Inferring the tier separation from the attenuation of a periodic potential

1. Model and readings

In a stack of two transistor tiers, a potential pattern on the lower tier induces charge on the upper one. The induced charge depends on the period of the pattern, on the separation of the tiers and on the permittivity between them. We infer the last two from readings taken at known periods, and then find how strongly a slow, block-scale pattern is attenuated at the upper tier.

The model has the following premises. The lower tier is the plane z = 0, on which the potential is prescribed as V₁ cos kx, with amplitude V₁ > 0, period P and wave number k = 2π/P. The upper tier is a conducting plane at z = h, held at zero potential. Both planes are unbounded, and nothing depends on y. The gap is filled with a linear, homogeneous, isotropic dielectric of permittivity ε = εᵣε₀ that contains no space charge. The fields are static and the units are SI. A uniform potential V₁ on the lower plane is the case k = 0.

The observable is the coupling c, defined as the amplitude of the charge per unit area induced on the upper plane, divided by V₁. The following readings were made for this exercise and are rounded to three figures, as data would be.

Period     Coupling (nF/cm²)
uniform     c₀ = 71.0
P₁ = 500 nm     c₁ = 66.2
P₂ = 250 nm     c₂ = 55.4
P₃ = 125 nm     c₃ = 28.9

We call cᵢ reading i. Reading 1 belongs to the block-scale pattern, and the last two readings to finer test patterns across the same gap. Each reading has a relative standard error δ = 0.5%, rounding included. We take this to mean that the error eᵢ of ln cᵢ has zero mean and variance δ², and that the errors of different readings are independent. Errors are propagated to first order in the eᵢ; to that order the standard deviation of the logarithm of a quantity is its relative standard error. The periods and the calibration of the charge scale are taken as correct until Section 7.

The problem is to find h and εᵣ with their errors, first from readings 0 and 1 alone and then from all four, and to deduce the field that the block-scale pattern produces at the upper tier.

2. The forward problem

In the gap the potential φ obeys Laplace's equation,

∂²φ/∂x² + ∂²φ/∂z² = 0,

with φ = V₁ cos kx at z = 0 and φ = 0 at z = h. Substituting φ = f(z) cos kx gives f″ = k²f. The solution that vanishes at z = h is proportional to sinh[k(h − z)], and the condition at z = 0 fixes its factor:

φ(x, z) = V₁ cos kx · sinh[k(h − z)]/sinh kh.     (1)

By the uniqueness theorem for prescribed boundary potentials, there is no other solution with period P in x. The normal field is E_z = −∂φ/∂z, and at the upper plane it is

E_z(x, h) = E₁ cos kx,     E₁ = kV₁/sinh kh.     (2)

As k → 0 the amplitude E₁ tends to V₁/h, the field of a uniform potential V₁. Relative to that field, at the same separation, the periodic pattern is reduced by the attenuation factor

A(u) = u/sinh u,     u = kh = 2πh/P.     (3)

The normal pointing out of the upper conductor into the dielectric is along −z. By Gauss's law the charge per unit area on that conductor is therefore −εE_z(x, h), which is negative opposite a positive potential. Its amplitude divided by V₁ is

c(k) = εk/sinh kh = C·A(kh),     C = ε/h.     (4)

The uniform reading measures C and cannot separate ε from h, since multiplying both by one factor leaves C unchanged. A periodic pattern brings in a known length P, against which h is compared through A.

The sensitivity of that comparison is the logarithmic slope

g(u) = −d ln A/d ln u = u coth u − 1,     (5)

with A(0) = 1 and g(0) = 0 as limits. Three properties of g will be needed.

First, g is positive for u > 0. Indeed g sinh u = u cosh u − sinh u vanishes at u = 0 and has the positive derivative u sinh u. Hence A falls strictly from 1 to 0 as u runs from 0 to infinity.

Second, g increases with u, because dg/du = (sinh u cosh u − u)/sinh²u and sinh 2u > 2u.

Third, g is bounded by a parabola. Inserting the power series of sinh u and cosh u gives

(u²/3 − g) sinh u = Σ 4n(n − 1)u²ⁿ⁺¹/[3(2n + 1)!],

where the sum runs over the integers n > 1. Every term is positive and the first is of order u⁵, so

0 < g(u) < u²/3,     (6)

and g/(u²/3) tends to 1 as u → 0.

3. Inversion of the first two readings

The permittivity cancels in the ratio of the patterned to the uniform reading:

r = c₁/c₀ = A(u₁),     u₁ = k₁h.     (7)

Since A falls strictly from 1 to 0, this equation has one positive root if 0 < r < 1, and none if r ≥ 1. Once the root is known, the parameters follow from

h = u₁P₁/(2π),     εᵣ = c₀h/ε₀.     (8)

The readings give r = 0.9324. The series sinh u/u = 1 + u²/6 + … has positive terms, so the root lies below √[6(1/r − 1)] = 0.6596. Solving Eq. (7) numerically beneath this bound gives u₁ = 0.6526, and Eq. (8) yields

h = 51.9 nm,     εᵣ = 4.16.

Two parameters have been fitted to two readings. No residual is left from which to judge the result, and its uncertainty has to be derived from δ.

4. How the errors of two readings carry through

Let Δ denote the inferred value of a quantity minus its true value. By Eqs. (4) and (5), a small change of the parameters changes the logarithm of a coupling by

Δ ln c = Δ ln ε − (1 + g) Δ ln h.     (9)

The inferred parameters reproduce both readings, so the left side equals e₀ for the uniform reading, where g = 0, and e₁ for the patterned one, where g = g₁ = g(u₁):

e₀ = Δ ln ε − Δ ln h,
e₁ = Δ ln ε − (1 + g₁) Δ ln h.

Subtracting the equations and substituting back gives

Δ ln h = (e₀ − e₁)/g₁,     Δ ln ε = [(1 + g₁)e₀ − e₁]/g₁.     (10)

A patterned reading that is too high makes the attenuation look weaker, and the inferred gap comes out too thin. Because e₀ and e₁ are independent, their variances add, each weighted by the square of its coefficient. The relative standard errors of h and ε are

σ_h = √2 δ/g₁,     σ_ε = δ√[(1 + g₁)² + 1]/g₁.     (11)

Here g₁ = 0.138, so a relative error in the ratio r is magnified by 1/g₁ = 7.2 on its way into h. The ratio has a relative standard error √2 δ = 0.71%, and Eq. (11) gives σ_h = 5.1% and σ_ε = 5.5%. The result of the two-reading inversion is

h = (51.9 ± 2.7) nm,     εᵣ = 4.16 ± 0.23.

These two errors are not independent. From Eq. (10) the covariance of ln h and ln ε is δ²(2 + g₁)/g₁², and the correlation coefficient is

(2 + g₁)/√{2[(1 + g₁)² + 1]} = 0.998.

The acceptable parameter pairs thus lie in a narrow band along the line of constant ε/h. Their position across the band is fixed by c₀ to within δ, while their position along it rests on the small difference between c₀ and c₁.

The bound (6) turns Eq. (11) into a general limit on this method:

σ_h > 3√2 δ/u₁² = [3√2 δ/(4π²)] (P₁/h)².     (12)

At fixed δ and h, this lower bound grows as the square of the period, and the ratio of σ_h to the bound tends to 1 as u₁ → 0. For the present readings the bound is 4.98%, against 5.12% from Eq. (11).

The linearization can be checked by solving Eq. (7) again with ln r shifted by one standard error, √2 δ, in each direction. Lowering r raises h by 2.60 nm, and raising r lowers h by 2.73 nm. Both shifts lie within 5 percent of the first-order value, 2.66 nm.

5. Inversion of all four readings

Since g increases with u, the finer patterns are more sensitive to h. The logarithms of the N = 4 readings have equal variances, so we give them equal weights and minimize

χ² = Σ ρᵢ²/δ²,     ρᵢ = ln[cᵢ/(C·A(kᵢh))],     (13)

with respect to ln C and ln h. Here and below, sums run over i = 0 to 3, with k₀ = 0, and gᵢ stands for g(kᵢh). The derivatives of the residual ρᵢ are −1 with respect to ln C and +gᵢ with respect to ln h. At the minimum, therefore,

Σ ρᵢ = 0,     Σ gᵢρᵢ = 0.     (14)

For any trial h, the first condition makes C the geometric mean of the four numbers cᵢ/A(kᵢh). With this C inserted, the second condition is one equation for h. Its numerical solution, followed by ε = Ch, gives

h = 50.17 nm,     C = 70.96 nF/cm²,     εᵣ = 4.021.

The quantities entering the fit take the following values at the minimum.

Reading     kᵢh     A     gᵢ     Fitted c (nF/cm²)     ρᵢ/δ
c₀     0     1     0     70.96     0.11
c₁     0.630     0.937     0.129     66.47     -0.82
c₂     1.261     0.777     0.481     55.14     0.93
c₃     2.522     0.408     1.555     28.93     -0.22

To propagate the errors, expand the residuals about the true parameters:

ρᵢ = eᵢ − Δ ln C + gᵢ Δ ln h.

The residuals are themselves of first order, so to this order it makes no difference whether the gᵢ in Eq. (14) are evaluated at the true or at the fitted h. Write ē and ḡ for the arithmetic means of the eᵢ and the gᵢ. The first condition gives Δ ln C = ē + ḡ Δ ln h, and with it

ρᵢ = (eᵢ − ē) + (gᵢ − ḡ) Δ ln h.     (15)

The two conditions together imply Σ(gᵢ − ḡ)ρᵢ = 0. Inserting Eq. (15), and using Σ(gᵢ − ḡ) = 0 and ε = Ch, we obtain

Δ ln h = −Σ(gᵢ − ḡ)eᵢ/S,     Δ ln ε = ē + (1 + ḡ) Δ ln h,     (16)

where S = Σ(gᵢ − ḡ)². The mean ē has variance δ²/N. It is uncorrelated with Δ ln h, because their covariance is proportional to Σ(gᵢ − ḡ). Hence

σ_h = δ/√S,     σ_ε = δ√[1/N + (1 + ḡ)²/S].     (17)

For the two readings of Section 4, N = 2, ḡ = g₁/2 and S = g₁²/2, and Eq. (17) reduces to Eq. (11). The precision of the separation is set by the spread of the sensitivities gᵢ. Readings that all share one period have S = 0 and do not determine h, however many are taken.

For the four readings, ḡ = 0.541 and S = 1.49. Equation (17) gives σ_h = 0.41% and σ_ε = 0.68%, so that

h = (50.17 ± 0.21) nm,     εᵣ = 4.021 ± 0.027.

Both values lie inside the error intervals found from two readings. The relative error of h has fallen by a factor of 12.5. Averaging n independent repetitions divides an error by √n, so reaching the same precision with readings 0 and 1 alone would take about 160 repetitions of each.

The gain in precision from the finer patterns can be seen by plotting Eq. (4) against k with the four readings, for the fitted C and h = 50.17 nm, and for C = c₀ with the separations 49.2 nm and 54.5 nm obtained in Section 4 by shifting ln r by one standard error. The last two curves differ by only 0.9 nF/cm² at the block-scale period, but by 4.6 nF/cm² at P₃. Readings 2 and 3 thus distinguish separations that reading 1 can barely tell apart.

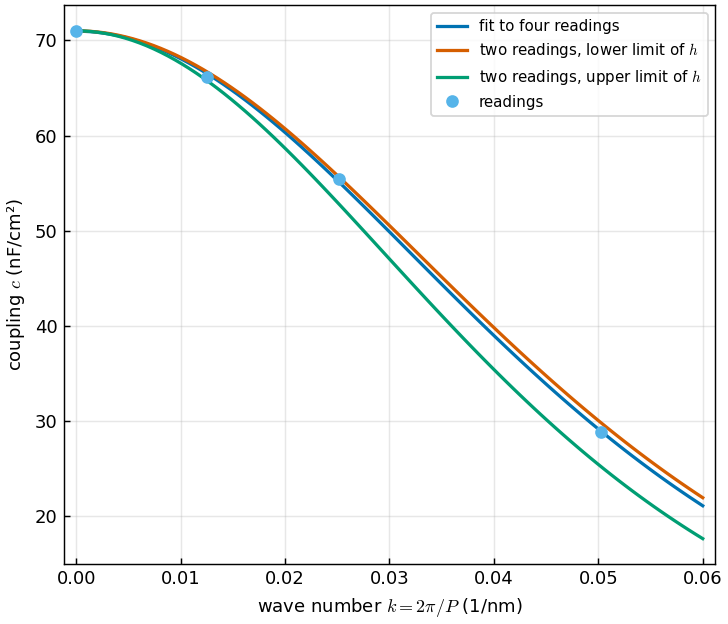

The residuals now provide a test of the fit. Squaring Eq. (15), summing and using Eq. (16) gives

Σ ρᵢ² = Σ(eᵢ − ē)² − S(Δ ln h)².

The first term on the right has expectation (N − 1)δ² and the second has expectation δ². If the model and the stated errors are correct, χ² therefore has expectation N − 2 = 2. The fit gives χ² = 1.58, and each residual is smaller in magnitude than δ.

The readings were in fact made from Eq. (4) with the assumed model parameters h = 50 nm and εᵣ = 4.0, and then displaced and rounded, the total displacement of each being less than δ. Both inversions recover these parameters within one standard error. Inserting the actual displacements in Eq. (16) predicts Δ ln h = 0.34%, and the nonlinear fit has Δ ln h = 0.34%.

6. The field at the upper tier

With the fitted separation, the block-scale pattern has k₁h = 0.630. By Eq. (5), an error in h changes its attenuation factor by Δ ln A = −g₁ Δ ln h, so the relative standard error of A is g₁σ_h. Equation (3) then gives

A = 0.9367 ± 0.0005.

The direct ratio of readings 1 and 0 is 0.932 ± 0.007, which agrees with this value within its own, larger, error. The small slope g₁ that magnified errors in passing from A to h reduces them in passing from h to A.

For an amplitude V₁ = 0.5 V, Eq. (2) gives a field amplitude E₁ = 9.34 mV/nm at the upper plane, compared with V₁/h = 9.97 mV/nm for a uniform potential. Since E₁ = V₁A/h, its error is Δ ln E₁ = −(1 + g₁) Δ ln h, and its relative standard error is (1 + g₁)σ_h = 0.46%. The permittivity does not enter E₁.

In this model the 500 nm pattern is thus weakened by just 6.3% relative to a uniform potential of the same amplitude. The attenuation factor reaches 1/2 at u = 2.177. At the fitted separation this corresponds to a period of (144.8 ± 0.6) nm, and every longer period retains more than half of the uniform coupling. To halve the coupling of the block-scale pattern relative to a uniform potential across the same gap, the separation would have to be 173 nm.

7. Errors that leave the residuals unchanged

Three departures from the premises leave the functional form of Eq. (4) intact. They shift the inferred parameters without changing the minimum of χ².

The first is a calibration error that multiplies every reading by a common factor G. In Eq. (13) it is absorbed by replacing C with GC. The inferred h and A are unchanged, and the inferred ε is multiplied by G.

The second is an error of the length scale, such that the stated periods are all λ times the true ones. The fit determines C and the products kᵢh, so the inferred h is multiplied by λ, and so is ε = Ch. The attenuation factor of each pattern is unchanged.

If ln G and ln λ have zero means and standard deviations δ_G and δ_P, and are independent of each other and of the eᵢ, the total relative errors are

σ_h,tot = √(σ_h² + δ_P²),     σ_ε,tot = √(σ_ε² + δ_G² + δ_P²).     (18)

With assumed values δ_G = 2% and δ_P = 0.5%, these are 0.65% for h and 2.2% for ε. Repeating the readings with the same calibration reduces σ_h and σ_ε but leaves δ_G and δ_P as they are.

The third departure is anisotropy. Let the dielectric have principal permittivities ε_x along the pattern's direction of variation and ε_z across the gap. The potential then obeys

ε_x ∂²φ/∂x² + ε_z ∂²φ/∂z² = 0,

and Eq. (1) holds with k replaced by q = k√(ε_x/ε_z) inside the hyperbolic sines. The induced charge per unit area is −ε_z E_z, so

c(k) = ε_z q/sinh qh = ε′k/sinh kh′,     (19)

where h′ = h√(ε_x/ε_z) and ε′ = √(ε_x ε_z). This is Eq. (4) with h′ and ε′ in place of h and ε. The couplings therefore depend on h, ε_x and ε_z only through h′ and ε′. These are the quantities that the inversions return, and identifying h′ with the geometric separation requires the premise of isotropy. For an assumed ratio ε_x/ε_z = 1.1, the same readings would correspond to a geometric separation of 47.8 nm, which differs from the isotropic result by 11 times the standard error of Section 5. The attenuation factor c(k)/c(0) = A(kh′) keeps the value found in Section 6, whereas the field V₁A/h has to be evaluated with the geometric separation.

8. The best test period for a fixed absolute error

With a fixed relative error δ, Eq. (11) improves steadily as the period is shortened, because g increases. Now return to the isotropic model and change the error premise: let C be known, and let one patterned reading have an absolute standard error s that is independent of its period. From c = CA and Eq. (5), Δc = −CAg Δ ln h, so

σ_h = s/[C·A(u)g(u)].     (20)

The product Ag tends to zero as u → 0, where g vanishes, and as u → ∞, where the exponential decay of A outweighs the linear growth of g. It therefore has a maximum at finite u. Differentiating Eq. (5) gives u dg/du = u² − g(1 + g), and hence

d ln(Ag)/d ln u = −g + [u² − g(1 + g)]/g.

This vanishes when

u² = g(1 + 2g).     (21)

Numerical solution places the maximum at u = 2.51, where Ag = 0.634. For the fitted separation the best test period is 2πh/u = 126 nm. The block-scale pattern has Ag = 0.121, so at equal absolute error in the reading it determines the separation with an error 5.2 times as large.